# One-way electrons: the full-shot-noise assumption in a flash dot product

**The lines under comment.** In a column of a NOR flash array, each row's cell contributes a charge, and the column's output is their sum. Let $Q$ be the net charge at full scale, $\sigma_Q$ its rms noise, $q>0$ the elementary charge and $V$ the supply voltage. Resolution of $b$ bits is defined by $Q/\sigma_Q=2^b$, with the noise taken at full scale. Full shot noise means $\sigma_Q^2=qQ$. Then $Q/\sigma_Q=\sqrt{Q/q}$, which grows with $Q$, so that at least $b$ bits require

$$Q\ge q\,2^{2b},\qquad E=QV\ge qV\,2^{2b}.$$

**The circuit they describe.** The cells have their sources at zero potential and their drains on a bit line held at $V_D$. An ideal, noiseless element holds the bit line and passes the net charge on from the supply, dropping $V-V_D$. Gate voltages are constant during integration, and $E$ counts the energy drawn from the supply for the output charge. The example has 10 bits and 1000 rows, with an assumed temperature of 300 K, an assumed supply of 1 V and an assumed drain bias of 100 mV.

## Beside "$\sigma_Q^2=qQ$": which electrons are being counted?

*This is where the assumption enters.* A Poisson count has a variance equal to its mean. If $N$ electrons cross a cell from source to drain and none return, then $Q=qN$ and $\sigma_Q^2=q^2\langle N\rangle=q\langle Q\rangle$.

The second half of that condition is easy to miss. The integrator records a net charge. An electron that crosses from drain to source subtracts from this charge, but its random arrival still adds to the variance. Full shot noise therefore assumes one-way traffic as well as independent electrons. The comments below keep the independence and drop the one-way traffic.

Let $N_f$ and $N_r$ be the forward and reverse counts, independent and Poisson-distributed with means $\lambda_f$ and $\lambda_r$. The net count $n=N_f-N_r$ has

$$\langle n\rangle=\lambda_f-\lambda_r,\qquad \operatorname{var}(n)=\lambda_f+\lambda_r.$$

The means subtract and the variances add. This difference in sign is the source of the whole correction.

## Beside "none return": how many do?

Take a cell below threshold, where electrons cross a barrier in the channel. The premises are:

- both contacts have the same temperature $T$;
- the occupations of the states that cross the barrier are small, so that Boltzmann factors apply and crossings are independent;
- an electron of energy $\varepsilon$ crosses elastically, with the same transmission $\mathcal T(\varepsilon)$ in either direction;
- the integration time is long compared with a crossing.

Measure $\varepsilon$ from the source Fermi level. The drain Fermi level then lies at $-qV_D$. With the same prefactor in both directions,

$$\lambda_f\propto\int\mathcal T(\varepsilon)\,e^{-\varepsilon/k_BT}\,d\varepsilon,\qquad
\lambda_r\propto\int\mathcal T(\varepsilon)\,e^{-(\varepsilon+qV_D)/k_BT}\,d\varepsilon .$$

The factor containing $V_D$ leaves the second integral, and the barrier's shape cancels from the ratio:

$$\frac{\lambda_r}{\lambda_f}=e^{-u},\qquad u=\frac{qV_D}{k_BT}.$$

Raising or lowering the barrier by programming the cell changes both counts by the same factor. The stored weight sets the current, while the drain bias and temperature set the fraction that returns.

## Beside "$Q\ge q\,2^{2b}$": the line with return traffic

Define the Fano factor $\mathcal F$ as the variance of the net count divided by its mean. From the two preceding comments,

$$\mathcal F=\frac{\lambda_f+\lambda_r}{\lambda_f-\lambda_r}
=\frac{1+e^{-u}}{1-e^{-u}}=\coth\frac u2 .$$

The noise is now $\sigma_Q^2=q\mathcal FQ$, so $Q/\sigma_Q=\sqrt{Q/(q\mathcal F)}$. Requiring at least $2^b$ gives

$$Q\ge q\,2^{2b}\coth\frac{qV_D}{2k_BT},\qquad
E\ge qV\,2^{2b}\coth\frac{qV_D}{2k_BT}.$$

Two voltages appear in the energy, and they have different tasks. The supply $V$ prices each unit of net charge. The cell's own drop $V_D$ decides how much net charge is needed. Putting $V$ into the hyperbolic cotangent would be justified if the whole supply voltage fell across the cell.

**The first correction.** Separating the leading term gives

$$\mathcal F-1=\frac{2e^{-u}}{1-e^{-u}}
=2e^{-u}+\frac{2e^{-2u}}{1-e^{-u}} .$$

To first order in the return fraction, the energy floor rises by the relative amount $2e^{-qV_D/k_BT}$. The factor 2 has two equal parts: at fixed forward traffic, returns increase the variance by the fraction $e^{-u}$ and reduce the mean by the same fraction. The first term is the fraction $1-e^{-u}$ of the complete correction.

## Beside "the column": do many rows average the correction away?

They do not. Let row $j$ have mean net count $n_j$ and Fano factor $\mathcal F_j$. For independent rows the variances add, so the column has

$$\mathcal F_{\rm col}=\frac{\sum_j n_j\mathcal F_j}{\sum_j n_j}.$$

With one common $V_D$, every $\mathcal F_j$ equals $\coth(u/2)$, and so does the average. Neither the number of rows nor the distribution of weights enters. More rows divide the required charge among more cells without changing its total.

If the drops differ from row to row, the average is weighted by charge. Since $\coth(u/2)$ falls as $u$ rises, inserting the smallest drop in the column gives an upper bound on $\mathcal F_{\rm col}$.

## Beside "shot noise": should thermal noise be added?

The answer depends on which conductance is meant. Let $I_f$ and $I_r$ be the magnitudes of the forward and reverse currents, with net current $I=I_f-I_r$. The one-sided current-noise density is $S_I=2q(I_f+I_r)$. For integration time $\tau$ the charge variance is $S_I\tau/2$, in agreement with the counts above.

Hold $I_f$ fixed while $V_D$ varies. Then $I=I_f(1-e^{-u})$, and the differential output conductance is

$$g_d=\frac{\partial I}{\partial V_D}=\frac{q}{k_BT}I_f e^{-u}=\frac{qI_r}{k_BT}.$$

Substitution yields

$$S_I=2qI+4qI_r=2qI+4k_BT\,g_d .$$

The correction to full shot noise is thus the thermal noise of the *differential* conductance. Return traffic and this thermal noise are the same contribution, and counting both would count it twice.

Using the ratio $I/V_D$ in place of $g_d$ would give a correction of $2/u$ instead of $2/(e^u-1)$. Since $e^u-1>u$ for $u>0$, that substitution overstates the noise. In the example it would predict an increase of 51.7 percent, against the derived 4.27 percent.

## Beside "$E\ge qV\,2^{2b}$": the size in this column

At the assumed bias and temperature, $u=$ 3.87 and the return fraction is $e^{-u}=$ 0.0209. The first correction is 4.18 percent, and the complete one is 4.27 percent.

| Quantity at full scale | One-way traffic | With returns |
|---|---:|---:|
| Net electrons per column | 1.05 × 10⁶ | 1.09 × 10⁶ |
| Net charge (C) | 1.68 × 10⁻¹³ | 1.75 × 10⁻¹³ |
| Supply energy (J) | 1.68 × 10⁻¹³ | 1.75 × 10⁻¹³ |

If the rows contribute equally, each supplies 1090 net electrons on average. Behind this number stand 1120 forward and 23.3 reverse crossings.

The same correction can be read as lost resolution. If the charge stays at $q\,2^{2b}$, the ratio of full scale to noise falls by $\sqrt{\mathcal F}$, a loss of $\tfrac12\log_2\mathcal F=$ 0.0302 bit.

The exponential makes the correction sensitive to both bias and temperature. The next table adds assumed drain biases of 50 mV and 200 mV and an assumed higher temperature of 400 K. Its entries are relative increases of the charge floor in percent; at fixed supply voltage, the energy floor increases by the same percentages.

| Drain bias (mV) | First term, 300 K | Complete, 300 K | First term, 400 K | Complete, 400 K |
|---:|---:|---:|---:|---:|
| 50 | 28.9 | 33.8 | 46.9 | 61.2 |
| 100 | 4.18 | 4.27 | 11.0 | 11.6 |
| 200 | 0.0873 | 0.0874 | 0.604 | 0.606 |

At 100 mV, going from the lower to the higher temperature more than doubles the complete correction.

## Beside "$V$": can the floor be lowered without limit?

The uncorrected expression goes to zero with $V$. To see what return traffic does, let the whole supply fall across the cell, $V_D=V$, and set $x=qV/(2k_BT)$. The corrected floor becomes

$$E_{\min}=2k_BT\,2^{2b}\,x\coth x .$$

For $x>0$, $\tanh x<x$, hence $x\coth x>1$. As $V$ tends to zero, $x\coth x$ tends to 1 and

$$E_{\min}\to 2k_BT\,2^{2b}.$$

The required charge diverges as $1/V$, which cancels the falling price of each unit of charge. For 10 bits at 300 K this limit is 8.69 × 10⁻¹⁵ J. A correction that is small at the chosen bias thus changes the low-voltage limit from zero to a finite energy.

## Beside "$V_D$": the bias that costs least

Now suppose that the holding element needs a fixed drop $V_0$, so that $V=V_0+V_D$. With $v_0=qV_0/(k_BT)$,

$$E_{\min}(u)=k_BT\,2^{2b}(v_0+u)\coth\frac u2 .$$

One-way traffic would favour the smallest $V_D$. With returns, lowering $V_D$ saves supply voltage but demands more charge. The derivative is

$$\frac{dE_{\min}}{du}=k_BT\,2^{2b}\,
\frac{\sinh u-u-v_0}{2\sinh^2(u/2)} .$$

For $v_0>0$, the numerator starts at $-v_0$ and increases without bound, so it has one positive zero. The derivative changes there from negative to positive, which makes it the minimum:

$$\sinh u=u+v_0 .$$

Keeping the example's drop $V_0=V-V_D$ of 0.900 V gives an optimum drain bias of 113 mV. This is above the assumed 100 mV, and moving to it lowers the energy floor by 0.360 percent. At the optimum, the complete return-traffic correction is 2.59 percent.

The condition $\sinh u=u+v_0$ locates the lowest point of the energy floor, plotted here against $V_D$ for 10 bits at 300 K, with $V_0$ held at 0.900 V. Below the optimum, the floor with returns climbs steeply as the bias is lowered, while the one-way floor keeps falling. Above it, the two curves draw together, and both rise with the supply voltage.

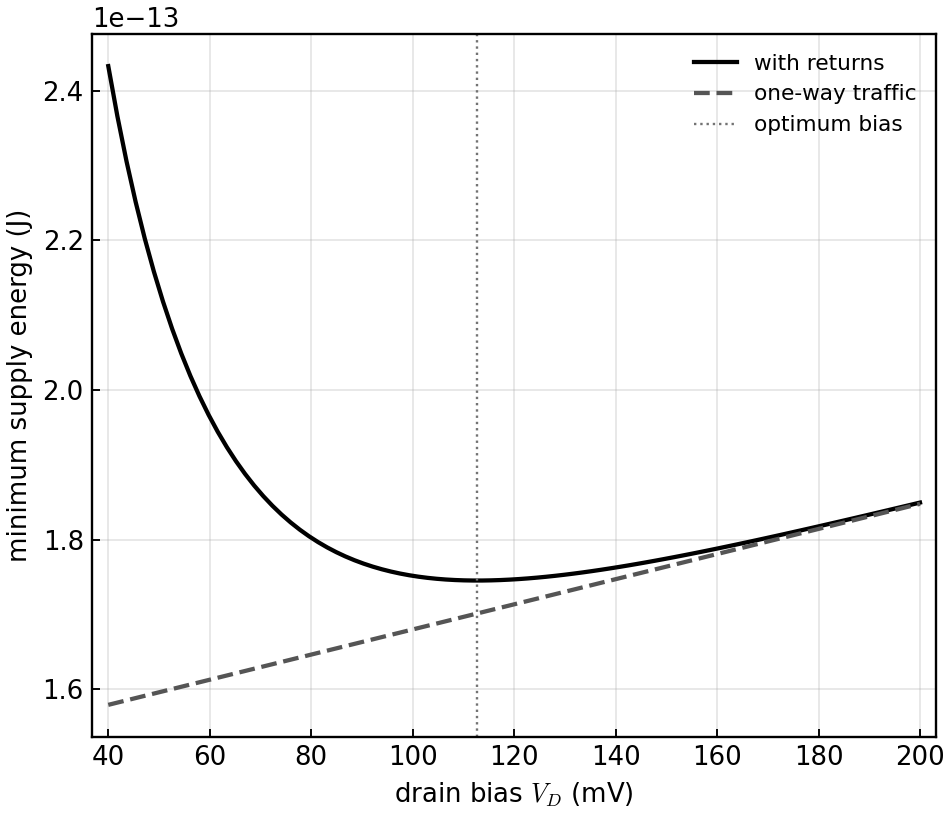

